\section*{Strictly localised SCF: stationarity, integer charges and charge-transfer energy}

\subsection*{Statement}

Consider a closed-shell determinant of $n$ doubly occupied real orbitals, in atomic units. The basis functions $\chi_{X\mu}$ are real and linearly independent, with overlap matrix $S$, and each belongs to one fragment $X$. Operators act in the space spanned by the whole basis. The determinant is \emph{strictly localised} when each fragment carries a fixed number $n_X$ of linearly independent orbitals built from its own functions,
\begin{equation}
\phi_{Xi}=\sum_\mu \chi_{X\mu}\,C_{X\mu,Xi}.
\label{eq:loc}
\end{equation}
The matrix $C$ is thus block diagonal, and orbitals of different fragments may overlap. With $k,l$ standing for pairs $Xi$, the orbital overlap matrix, the dual orbitals and the projector on the occupied space are
\begin{equation}
\sigma=C^{T}SC,\qquad
\phi^{k}=\sum_l\phi_l\,(\sigma^{-1})_{lk},\qquad
\rho=\sum_k|\phi_k\rangle\langle\phi^{k}|.
\label{eq:rho}
\end{equation}
The energy and the Fock operator are
\begin{equation}
E[\rho]=2\,\mathrm{Tr}(h\rho)+\mathrm{Tr}(\rho\,G[\rho])+V_{\mathrm{nn}},\qquad
F=h+G[\rho].
\label{eq:energy}
\end{equation}
Here $h$ is the one-electron Hamiltonian, $V_{\mathrm{nn}}$ is the nuclear repulsion, and $G=2J-K$ contains the Coulomb and exchange operators of the one-spin density $\rho$. Let $E_{\mathrm{loc}}$ be the minimum of $E$ over strictly localised determinants and $E_{\mathrm{SCF}}$ its minimum over all closed-shell determinants in the same basis. Four results hold.

\begin{enumerate}
\item The energy is stationary under the constraint \eqref{eq:loc} when, for each fragment $X$ and all its $\mu$ and $i$,
\begin{equation}
\langle\chi_{X\mu}|(1-\rho)F|\phi^{Xi}\rangle=0.
\label{eq:stat}
\end{equation}
\item $E_{\mathrm{loc}}\ge E_{\mathrm{SCF}}$, so the charge-transfer energy $\Delta E_{\mathrm{CT}}=E_{\mathrm{SCF}}-E_{\mathrm{loc}}$ is negative or zero.
\item The Mulliken population of fragment $X$ is the integer $2n_X$.
\item Fix $F$ at the localised solution. Let orthonormal orbitals $\psi_i$ span the range of $\rho$ and diagonalise $F$ within it, with eigenvalues $\epsilon_i$. Let $\psi_a$ and $\epsilon_a$ do the same for the range of $1-\rho$, with every $\epsilon_a$ above every $\epsilon_i$. One relaxation step diagonalises $F$ in the whole space and fills the $n$ lowest orbitals, giving a projector $\rho'$. To second order in $F_{ai}=\langle\psi_a|F|\psi_i\rangle$, the fixed-Fock energy change $\Delta E_F=2\,\mathrm{Tr}[F(\rho'-\rho)]$ is
\begin{equation}
\Delta E^{(2)}=-2\sum_{i,a}\frac{|F_{ai}|^2}{\epsilon_a-\epsilon_i}.
\label{eq:right}
\end{equation}
\end{enumerate}

The numerical example is a model H$_2$ dimer with collinear nuclei at $z=0$, $d$, $R$ and $R+d$. The assumed bond length is $d=1.4$ bohr and the assumed distance between the molecular centres is $R=5.0$ bohr. The minimal basis has one normalised $s$ Gaussian, proportional to $e^{-\alpha r^2}$, on each nucleus, with the assumed exponent $\alpha=0.4$ bohr$^{-2}$. Each molecule is a fragment with one occupied orbital. For this model $E_{\mathrm{loc}}$ and $E_{\mathrm{SCF}}$ are evaluated at the inversion-symmetric solutions that develop from the two bonding orbitals. All numbers below belong to the model.

\subsection*{A wrong attempt at the relaxation energy}

\textbf{The following argument is wrong, and so is its result.}

Within the basis of each fragment, take the functions orthogonal to the occupied orbitals of that fragment as its virtual orbitals. Collect these from all fragments, orthonormalise them among themselves and diagonalise $F$ in their span. Call the resulting orbitals $\tilde v_a$ and their eigenvalues $\tilde\epsilon_a$, with $\tilde\epsilon_a>\epsilon_i$ as a premise, and put $\tilde F_{ai}=\langle\tilde v_a|F|\psi_i\rangle$.

Let the occupied orbitals relax to $\psi_i'=\psi_i+\sum_a\tilde v_a x_{ai}$. The virtual orbitals were constructed orthogonal to occupied ones, so the attempt writes
\begin{equation}
\langle\psi_i'|\psi_j'\rangle=\delta_{ij}+\sum_a x_{ai}x_{aj}
\qquad\text{(wrong)}.
\label{eq:fault}
\end{equation}
Dividing each expectation value of $F$ by this norm and counting two electrons per orbital gives, to second order in $x$, the energy change
\begin{equation}
\sum_{i,a}\left[4x_{ai}\tilde F_{ai}+2x_{ai}^2(\tilde\epsilon_a-\epsilon_i)\right]
\qquad\text{(wrong)}.
\label{eq:wrongquad}
\end{equation}
Its minimum lies at $x_{ai}=-\tilde F_{ai}/(\tilde\epsilon_a-\epsilon_i)$ and has the value
\begin{equation}
\Delta\tilde E=-2\sum_{i,a}\frac{|\tilde F_{ai}|^2}{\tilde\epsilon_a-\epsilon_i}
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
For the dimer this wrong answer is $-276.41$ meV.

\subsection*{The symptom}

The answer depends on the zero of energy. Add a constant $\lambda$ to the potential energy of an electron, so that $h\to h+\lambda$. The energy of every determinant changes by the same amount $2n\lambda$. The optimal orbitals and all energy differences between determinants therefore stay as they were, and a relaxation energy has to stay as well.

Under this shift $F\to F+\lambda$. Both $\epsilon_i$ and $\tilde\epsilon_a$ increase by $\lambda$, which leaves the denominators of \eqref{eq:wrong} unchanged. The couplings, evaluated from their definition, increase by $\lambda s_{ai}$, where $s_{ai}=\langle\tilde v_a|\psi_i\rangle$. Hence
\begin{equation}
\Delta\tilde E(\lambda)=-2\sum_{i,a}\frac{(\tilde F_{ai}+\lambda s_{ai})^2}{\tilde\epsilon_a-\epsilon_i}.
\label{eq:shift}
\end{equation}
If any $s_{ai}$ differs from zero, this expression falls without bound as $|\lambda|$ grows. For the dimer it gives $-0.32$ meV at $\lambda=+1$ hartree and $-1101.03$ meV at $\lambda=-1$ hartree, although the physical problem is the same in both cases. Everywhere else in this entry $\lambda=0$, which means that the Coulomb potentials vanish at infinity.

How far can the choice of the energy zero move the wrong answer? The plot shows \eqref{eq:shift} against $\lambda$ for the dimer at $R=5.0$ bohr, $d=1.4$ bohr and $\alpha=0.4$ bohr$^{-2}$, together with the mended estimate \eqref{eq:right}, $-65.46$ meV, and $\Delta E_{\mathrm{CT}}=-83.97$ meV, neither of which depends on $\lambda$. The wrong answer is a downward parabola that almost reaches zero near $\lambda=1.0$ hartree and crosses each level twice, so it can be made too small, too large or accidentally right by the shift alone.

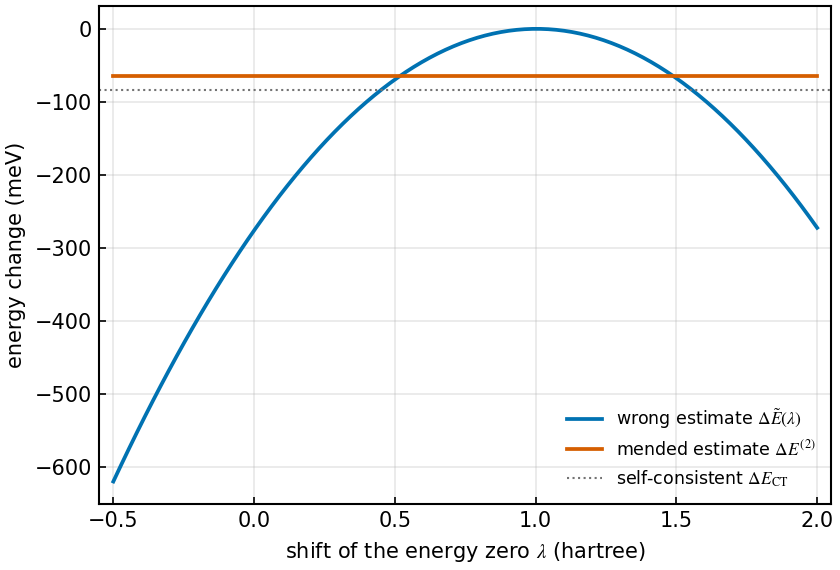

\subsection*{The faulty line}

The fault is in \eqref{eq:fault}. A virtual orbital of fragment $X$ was made orthogonal to the occupied orbitals of $X$, but it still overlaps those of the other fragments. The overlap of the relaxed orbitals is in fact
\begin{equation}
\langle\psi_i'|\psi_j'\rangle=\delta_{ij}+\sum_a\left(x_{ai}s_{aj}+s_{ai}x_{aj}+x_{ai}x_{aj}\right).
\label{eq:truenorm}
\end{equation}
The omitted terms are linear in $x$. They turn the linear term of \eqref{eq:wrongquad} into $4x_{ai}(\tilde F_{ai}-\epsilon_i s_{ai})$, which is independent of $\lambda$.

To identify the extra piece, insert $1=(1-\rho)+\rho$ into $\tilde F_{ai}$ and use $\rho F\psi_i=\epsilon_i\psi_i$:
\begin{equation}
\tilde F_{ai}=\langle\tilde v_a|(1-\rho)F|\psi_i\rangle+\epsilon_i s_{ai}.
\label{eq:split}
\end{equation}
The last term comes from the part of $\tilde v_a$ that lies in the occupied space. Mixing occupied orbitals among themselves leaves $\rho$, and hence $E$, unchanged, yet \eqref{eq:wrong} credits this mixing with an energy gain. If $\rho$ already commutes with $F$, the first term of \eqref{eq:split} vanishes and nothing is left to relax, but \eqref{eq:wrong} still returns $-2\sum_{i,a}\epsilon_i^2s_{ai}^2/(\tilde\epsilon_a-\epsilon_i)$.

\subsection*{The mended derivation}

\paragraph{Stationarity.}
The operator $G$ is linear in its argument, and the symmetry of the two-electron integrals gives $\mathrm{Tr}(A\,G[B])=\mathrm{Tr}(B\,G[A])$ for symmetric $A$ and $B$. For any change $\delta\rho$, equation \eqref{eq:energy} then yields
\begin{equation}
E[\rho+\delta\rho]-E[\rho]=2\,\mathrm{Tr}(F\,\delta\rho)+\mathrm{Tr}(\delta\rho\,G[\delta\rho]).
\label{eq:expand}
\end{equation}
Vary the orbitals in \eqref{eq:rho}, using $\delta(\sigma^{-1})=-\sigma^{-1}\,\delta\sigma\,\sigma^{-1}$. To first order,
\begin{equation}
\delta\rho=\sum_k\Big[(1-\rho)|\delta\phi_k\rangle\langle\phi^k|+|\phi^k\rangle\langle\delta\phi_k|(1-\rho)\Big],
\label{eq:drho}
\end{equation}
where the two terms containing $-\rho$ come from the variation of $\sigma^{-1}$. The two halves of \eqref{eq:drho} contribute equally to the trace with $F$, so $\delta E=4\sum_k\langle\delta\phi_k|(1-\rho)F|\phi^k\rangle$. The constraint \eqref{eq:loc} confines $\delta\phi_{Xi}$ to the span of the $\chi_{X\mu}$. Therefore
\begin{equation}
\frac{\partial E}{\partial C_{X\mu,Xi}}=4\,\langle\chi_{X\mu}|(1-\rho)F|\phi^{Xi}\rangle,
\label{eq:grad}
\end{equation}
and setting these derivatives to zero gives \eqref{eq:stat}.

\paragraph{Upper bound.}
Every strictly localised determinant is a closed-shell determinant in the whole basis, and both kinds have the energy \eqref{eq:energy}. A minimum over a subset cannot lie below the minimum over the whole set, so $E_{\mathrm{loc}}\ge E_{\mathrm{SCF}}$.

\paragraph{Integer populations.}
Let $\Pi_X$ be the diagonal matrix that selects the basis functions of $X$, and $\pi_X$ the one that selects its occupied orbitals. Because $C$ is block diagonal, $\Pi_XC=C\pi_X$. The total density matrix is $2C\sigma^{-1}C^T$, so the Mulliken population is
\begin{equation}
N_X=2\,\mathrm{Tr}(\Pi_XC\sigma^{-1}C^TS)
=2\,\mathrm{Tr}(\pi_X\sigma^{-1}C^TSC)
=2\,\mathrm{Tr}\,\pi_X=2n_X.
\label{eq:mull}
\end{equation}
Stationarity was not used, so this holds for any coefficients of the form \eqref{eq:loc}.

\paragraph{Relaxation.}
Project the virtual orbitals against the occupied orbitals of all fragments:
\begin{equation}
\tilde v_a\;\longrightarrow\;(1-\rho)\tilde v_a=\tilde v_a-\sum_i\psi_i\,s_{ai}.
\label{eq:project}
\end{equation}
The $\phi_k$ and the $\tilde v_a$ together form a basis of the whole space, and $1-\rho$ annihilates the $\phi_k$. The projected functions therefore span the range of $1-\rho$. Orthonormalising them and diagonalising $F$ in their span gives the $\psi_a$ and $\epsilon_a$ of the statement.

The orbitals $\psi_i+\sum_a\psi_a x_{ai}$ now do have the overlap matrix $1+x^Tx$. Write $f$ for the matrix of the $F_{ai}$, and $\epsilon_{\mathrm o}$ and $\epsilon_{\mathrm v}$ for the diagonal matrices of occupied and virtual eigenvalues. The projector $\rho_x$ on these orbitals obeys
\begin{equation}
\mathrm{Tr}(F\rho_x)=\mathrm{Tr}\left[(1+x^Tx)^{-1}\left(\epsilon_{\mathrm o}+f^Tx+x^Tf+x^T\epsilon_{\mathrm v}x\right)\right].
\end{equation}
Counting $x$ and $f$ as first order and expanding the inverse gives, up to terms of fourth order,
\begin{equation}
2\,\mathrm{Tr}[F(\rho_x-\rho)]=\sum_{i,a}\left[4x_{ai}F_{ai}+2x_{ai}^2(\epsilon_a-\epsilon_i)\right].
\label{eq:quad}
\end{equation}
By Ky Fan's theorem, the projector on the $n$ lowest eigenvectors of $F$ minimises the trace with $F$ among orthogonal projectors of rank $n$. The minimum of \eqref{eq:quad} is thus the second-order part of $\Delta E_F$. It lies at $x_{ai}=-F_{ai}/(\epsilon_a-\epsilon_i)$ and equals \eqref{eq:right}. Since $\langle\psi_a|\psi_i\rangle=0$, the shift $\lambda$ changes neither numerators nor denominators.

The coupling block $(1-\rho)F\rho$ is determined by the elements $\langle\chi_{Y\mu}|(1-\rho)F|\phi^{Xi}\rangle$, because the duals span the occupied space. Those with $Y=X$ vanish by \eqref{eq:stat}. The remaining ones join different fragments, which makes \eqref{eq:right} an estimate of the charge-transfer energy. By \eqref{eq:expand}, the change of $E$ itself in the step is $\Delta E_F$ plus the response term $\mathrm{Tr}(\delta\rho\,G[\delta\rho])$, with $\delta\rho=\rho'-\rho$. This term is also of second order in $f$ and is not contained in \eqref{eq:right}.

\subsection*{Size of the error in the dimer}

Number the nuclei from 1 to 4 along the axis. Put $r_{\mu\nu}=|z_\mu-z_\nu|$, $P_{\mu\nu}=(z_\mu+z_\nu)/2$ and $B(y)=\int_0^1e^{-yw^2}\,dw$. The Gaussian product theorem gives $S_{\mu\nu}=e^{-\alpha r_{\mu\nu}^2/2}$ and
\begin{equation}
h_{\mu\nu}=S_{\mu\nu}\left[\frac{\alpha}{2}\left(3-\alpha r_{\mu\nu}^2\right)-2\sqrt{\frac{2\alpha}{\pi}}\sum_{N=1}^{4}B\big(2\alpha(P_{\mu\nu}-z_N)^2\big)\right],
\end{equation}
\begin{equation}
(\mu\nu|\kappa\tau)=2\sqrt{\frac{\alpha}{\pi}}\;S_{\mu\nu}S_{\kappa\tau}\,B\big(\alpha(P_{\mu\nu}-P_{\kappa\tau})^2\big).
\end{equation}
With $D=C\sigma^{-1}C^T$, the two-electron part of the Fock matrix is $G_{\mu\nu}=\sum_{\kappa\tau}D_{\kappa\tau}[2(\mu\nu|\kappa\tau)-(\mu\kappa|\nu\tau)]$.

Let $g$ and $u$ be the normalised combinations $\chi_1+\chi_2$ and $\chi_2-\chi_1$ on molecule $A$. Its occupied orbital is $\phi_A=g+tu$ and its unprojected virtual orbital is $v_A=u-tg$. Inversion through the centre of the dimer gives $\phi_B$ and $v_B$. Condition \eqref{eq:stat} is met at $t=0.00116$, where $E_{\mathrm{loc}}=-1.950630$ hartree. Repeating the diagonalisation until self-consistency gives $E_{\mathrm{SCF}}=-1.953716$ hartree.

The Fock operator does not mix the parities $p=\pm$. Each parity has one occupied orbital $\psi_\pm\propto\phi_A\pm\phi_B$, of energy $\epsilon_p$, and one unprojected virtual orbital $\tilde v_\pm\propto v_A\pm v_B$, both normalised with positive factors. With $s_p=\langle\tilde v_p|\psi_p\rangle$ and $c_p=(1-s_p^2)^{1/2}$, the projected virtual orbital is $(\tilde v_p-s_p\psi_p)/c_p$. Denote its coupling to $\psi_p$ by $f_p$ and its energy by $\epsilon_p+\Delta_p$. Then
\begin{equation}
\tilde F_p=c_pf_p+\epsilon_ps_p,\qquad
\tilde\epsilon_p-\epsilon_p=c_p^2\Delta_p+2s_pc_pf_p.
\label{eq:sector}
\end{equation}
The values, with energies in hartree, are as follows.

\begin{center}
\begin{tabular}{lrr}
\hline
 & $p=+$ & $p=-$\\
\hline
overlap $s_p$ & $0.0478$ & $-0.0540$\\
occupied energy $\epsilon_p$ & $-0.5366$ & $-0.4943$\\
projected gap $\Delta_p$ & $0.9597$ & $1.1067$\\
unprojected gap $\tilde\epsilon_p-\epsilon_p$ & $0.9552$ & $1.1007$\\
projected coupling $f_p$ & $-0.02405$ & $0.02577$\\
spurious term $\epsilon_ps_p$ & $-0.02565$ & $0.02668$\\
unprojected coupling $\tilde F_p$ & $-0.04967$ & $0.05242$\\
\hline
\end{tabular}
\end{center}

Diagonalising the two $2\times2$ blocks gives $\Delta E_F=\sum_p[\Delta_p-(\Delta_p^2+4f_p^2)^{1/2}]$. The energy changes compare as follows.

\begin{center}
\begin{tabular}{lr}
\hline
quantity & value (meV)\\
\hline
wrong estimate $\Delta\tilde E$ & $-276.41$\\
mended estimate $\Delta E^{(2)}$ & $-65.46$\\
fixed-Fock step $\Delta E_F$ & $-65.43$\\
step with response term, $E[\rho']-E_{\mathrm{loc}}$ & $-79.86$\\
self-consistent $\Delta E_{\mathrm{CT}}$ & $-83.97$\\
\hline
\end{tabular}
\end{center}

The mended estimate recovers 78.0\% of $\Delta E_{\mathrm{CT}}$. The response term, $-14.44$ meV, accounts for most of the remainder. By \eqref{eq:sector}, the wrong and the mended contributions of one parity stand in the ratio
\begin{equation}
\frac{\Delta\tilde E_p}{\Delta E^{(2)}_p}=\frac{(c_p+\epsilon_ps_p/f_p)^2}{c_p^2+2s_pc_pf_p/\Delta_p}.
\label{eq:ratio}
\end{equation}
A small overlap therefore does not ensure a small relative error, because $s_p$ enters through $\epsilon_ps_p/f_p$. Here both overlaps are below one tenth in magnitude, while $\epsilon_ps_p/f_p$ is $1.07$ for $p=+$ and $1.04$ for $p=-$, so the spurious term reinforces the coupling in both parities. The unprojected virtual orbitals overstate the second-order energy lowering by $210.95$ meV, a factor of $4.22$, and the wrong answer is $3.29$ times the whole charge-transfer energy of the model.